\section*{Switching activity of a static gate with random inputs}

\subsection*{Premises and conventions}

I want the probability that a gate output rises in a given clock cycle, because each rise draws charge from the supply. I number the cycles $k=0,1,2,\dots$ and write $X_k\in\{0,1\}^N$ for the settled input vector of cycle $k$. My premises are these.

\begin{enumerate}
\item The gate is static and combinational, and it settles within each cycle. Its settled output is $Y_k=f(X_k)$, with a fixed Boolean function $f$.
\item The vectors $X_0,X_1,X_2,\dots$ are mutually independent and share one distribution $\pi(x)=P(X_k=x)$. The bits inside one vector may still be correlated.
\item Between two settled values the output makes at most one transition: it stays put if they agree and changes once if they differ. Hazard pulses are thereby excluded.
\end{enumerate}

I call $\alpha$ the probability of a rising transition per cycle. Falling transitions are not counted in $\alpha$.

\subsection*{The rising probability}

The probability that the settled output is 1 is
\begin{equation}
p=P(Y_k=1)=\sum_{x:\,f(x)=1}\pi(x),
\label{eq:p}
\end{equation}
and by premise 2 it is the same in every cycle. I mark a rise from cycle $k-1$ to cycle $k$ by the indicator
\begin{equation}
R_k=(1-Y_{k-1})\,Y_k ,
\label{eq:R}
\end{equation}
which equals 1 for the pair $(Y_{k-1},Y_k)=(0,1)$ and 0 for the other three pairs. By premise 3 it counts the physical rises.

To see what each premise does, I first use the common distribution alone. Taking the mean of \eqref{eq:R} gives
\begin{equation}
\alpha=E[Y_k]-E[Y_{k-1}Y_k]
=p(1-p)-\bigl(E[Y_{k-1}Y_k]-p^2\bigr).
\label{eq:cov}
\end{equation}
The last bracket is the covariance of successive outputs. A positive covariance therefore lowers the activity below $p(1-p)$, and a negative one raises it.

Now I add temporal independence. The joint probability of successive input vectors $x$ and $y$ is $\pi(x)\pi(y)$, so the double sum factorises:
\begin{equation}
\alpha=\sum_{x:\,f(x)=0}\ \sum_{y:\,f(y)=1}\pi(x)\,\pi(y)
=(1-p)\,p .
\label{eq:alpha}
\end{equation}
This is the general result. It needs no independence among the bits of one vector, since $\pi$ was left arbitrary.

The same sum with the roles of 0 and 1 exchanged gives $p(1-p)$ for a falling transition. The probability of a transition in either direction is thus $2p(1-p)$. Completing the square in \eqref{eq:alpha} gives
\begin{equation}
\alpha=\frac14-\Bigl(p-\frac12\Bigr)^2 ,
\label{eq:square}
\end{equation}
so $\alpha\le 1/4$, with equality precisely at $p=1/2$.

\subsection*{From a probability to a count over many cycles}

I also want to know how the number of rises in one long run relates to $\alpha$. Over $M\ge1$ successive cycle boundaries the count is
\begin{equation}
S_M=\sum_{k=1}^{M}R_k,\qquad E[S_M]=M\alpha .
\label{eq:count}
\end{equation}
The indicators $R_k$ are not independent of one another, because neighbours share an output value. I therefore work out their covariances.

For a single indicator $R_k^2=R_k$, so its variance is $\alpha-\alpha^2$. For neighbours,
\begin{equation}
R_kR_{k+1}=(1-Y_{k-1})\,Y_k(1-Y_k)\,Y_{k+1}=0,
\label{eq:neighbours}
\end{equation}
since $Y_k(1-Y_k)=0$ for a Boolean value. In words, an output that has just risen must fall before it can rise again. The covariance of neighbours is therefore $0-\alpha^2=-\alpha^2$.

Indicators two or more cycles apart depend on disjoint sets of input vectors. By premise 2 they are independent and their covariance vanishes. There are $M-1$ neighbouring pairs, each entering the variance twice, so
\begin{equation}
\operatorname{Var}S_M=M(\alpha-\alpha^2)-2(M-1)\alpha^2
=M\alpha-(3M-2)\alpha^2 .
\label{eq:var}
\end{equation}
Because $3M-2>0$, this is at most $M\alpha$. Chebyshev's inequality then gives, for any $\varepsilon>0$,
\begin{equation}
P\!\left(\left|\frac{S_M}{M}-\alpha\right|\ge\varepsilon\right)
\le\frac{\operatorname{Var}S_M}{M^2\varepsilon^2}
\le\frac{\alpha}{M\varepsilon^2}.
\label{eq:cheb}
\end{equation}
The right side tends to zero as $M\to\infty$. The observed number of rises per cycle thus converges in probability to $\alpha$, which justifies using $\alpha$ as an activity factor for time averages.

\subsection*{NAND, NOR and XOR with independent inputs}

I now add a fourth premise for the specific gates: within one vector the $N\ge1$ bits are independent, and bit $i$ is 1 with probability $q_i$. For $N=1$ I read NAND and NOR as an inverter and XOR as a buffer.

A NAND output is 0 when all inputs are 1, and 1 otherwise. Hence
\begin{equation}
1-p_{\mathrm{NAND}}=\prod_{i=1}^{N}q_i,\qquad
\alpha_{\mathrm{NAND}}=\Bigl(\prod_{i=1}^{N}q_i\Bigr)
\Bigl(1-\prod_{i=1}^{N}q_i\Bigr).
\label{eq:nand}
\end{equation}

A NOR output is 1 when all inputs are 0, and 0 otherwise. Hence
\begin{equation}
p_{\mathrm{NOR}}=\prod_{i=1}^{N}(1-q_i),\qquad
\alpha_{\mathrm{NOR}}=\Bigl(\prod_{i=1}^{N}(1-q_i)\Bigr)
\Bigl(1-\prod_{i=1}^{N}(1-q_i)\Bigr).
\label{eq:nor}
\end{equation}

For the XOR I take the output to be 1 when an odd number of inputs is 1. It is then convenient to pass to signs. If $Y$ is the output and $X^{(i)}$ are the input bits of the same cycle, then
\begin{equation}
(-1)^{Y}=\prod_{i=1}^{N}(-1)^{X^{(i)}} .
\label{eq:sign}
\end{equation}
A bit that is 1 with probability $q$ has mean sign $(1-q)-q=1-2q$. Independence turns the mean of the product into the product of the means:
\begin{equation}
1-2p_{\mathrm{XOR}}=\prod_{i=1}^{N}(1-2q_i).
\label{eq:xorp}
\end{equation}
Since $p(1-p)=\frac14\bigl[1-(1-2p)^2\bigr]$, the activity is
\begin{equation}
\alpha_{\mathrm{XOR}}=\frac14\Bigl[1-\prod_{i=1}^{N}(1-2q_i)^2\Bigr].
\label{eq:xor}
\end{equation}

\subsection*{Equiprobable inputs}

With $q_i=1/2$ for every $i$, the products in \eqref{eq:nand} and \eqref{eq:nor} both equal $2^{-N}$. The two gates then have complementary output probabilities, $1-2^{-N}$ and $2^{-N}$, and the same activity:
\begin{equation}
\alpha_{\mathrm{NAND}}=\alpha_{\mathrm{NOR}}
=2^{-N}\bigl(1-2^{-N}\bigr)=\frac{2^N-1}{2^{2N}} .
\label{eq:final}
\end{equation}
In \eqref{eq:xor} every factor of the product vanishes, so
\begin{equation}
\alpha_{\mathrm{XOR}}=\frac14\qquad\text{for every }N\ge1 .
\label{eq:xorfinal}
\end{equation}
One vanishing factor is enough. A single equiprobable input, independent of the others, thus fixes the XOR activity at $1/4$ whatever the remaining $q_i$ are.

The NAND and NOR curves cross at $q=1/2$, where the XOR curve touches the upper bound $1/4$; the NAND reaches this bound only at $q=$ 0.707 and the NOR at $q=$ 0.293. Plotted is the activity of the three gates for a fixed fan-in $N=2$, with independent input bits that are each 1 with the same probability $q$.

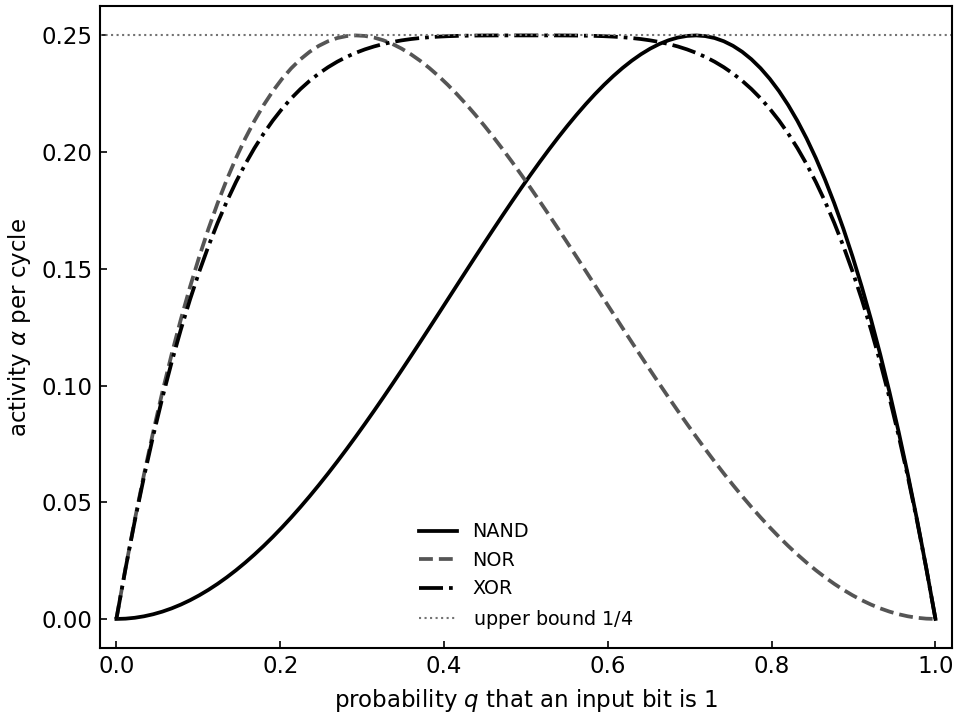

The dependence of \eqref{eq:final} on fan-in follows from the ratio of successive values:
\begin{equation}
\frac{\alpha_{\mathrm{NAND}}(N+1)}{\alpha_{\mathrm{NAND}}(N)}
=\frac{2^{N+1}-1}{4\,(2^N-1)}
=\frac12+\frac{1}{4\,(2^N-1)} .
\label{eq:ratio}
\end{equation}
This ratio is $3/4$ at $N=1$ and falls towards $1/2$ as $N$ grows. Each added input therefore lowers the activity of a NAND or NOR, while that of an XOR stays at its upper bound.

\subsection*{Energy drawn from the supply}

To turn the activity into energy I model the load as a constant capacitance $C$ from output to ground. The output swings fully between 0 and the constant supply voltage $V_{\mathrm{DD}}$, and the supply current $i$ flows entirely into $C$ during a rise. I take the supply current to be zero during a fall and while the output is at rest. Leakage, direct current through the gate and charging of internal nodes are thus outside the model.

With output voltage $v$ and $i=C\,dv/dt$, one rise draws
\begin{equation}
E_{\uparrow}=\int V_{\mathrm{DD}}\,i\,dt
=V_{\mathrm{DD}}\int_0^{V_{\mathrm{DD}}}C\,dv
=C V_{\mathrm{DD}}^2 .
\label{eq:rise}
\end{equation}
The energy drawn in $M$ cycles is $E_{\uparrow}S_M$. Its mean per cycle, and the mean power for a cycle time $T$, are
\begin{equation}
\overline{E}=\alpha C V_{\mathrm{DD}}^2,\qquad
\overline{P}=\frac{\alpha C V_{\mathrm{DD}}^2}{T}.
\label{eq:power}
\end{equation}
The factor multiplying $CV_{\mathrm{DD}}^2$ is $\alpha$, not $2\alpha$, because the falling transitions draw nothing from the supply here.

\subsection*{Illustration: a two-input NAND in random control logic}

I represent the control logic by two independent input bits, each 1 with probability 0.5, drawn afresh in every cycle. There are 16 equally likely ordered pairs of successive input vectors. A rise needs the earlier vector to be 11 and the later one to be 00, 01 or 10, which leaves $1\times3$ favourable pairs. Hence $p=3/4$ and
\begin{equation}
\alpha=\frac{3}{16}=0.1875,
\label{eq:num}
\end{equation}
in agreement with \eqref{eq:final} at $N=2$.

I set the supply to 0.7 V and the cycle time to 0.5 ns, and I take an assumed load of 2 fF. Equation \eqref{eq:rise} gives 0.980 fJ per rise. From \eqref{eq:power} the mean energy per cycle is 0.184 fJ and the mean power is 367.5 nW.

In a run of 10000 cycles I expect 1875 rises. Equation \eqref{eq:var} gives a standard deviation of 28.6 rises, or 1.53 percent of the mean. The energy drawn in the run has the same relative spread, since it is the count times the fixed energy $E_{\uparrow}$. An XOR with the same load, supply and cycle time would draw $4/3$ of this mean power, by \eqref{eq:xorfinal}. The energy and power values belong to the model with its assumed load.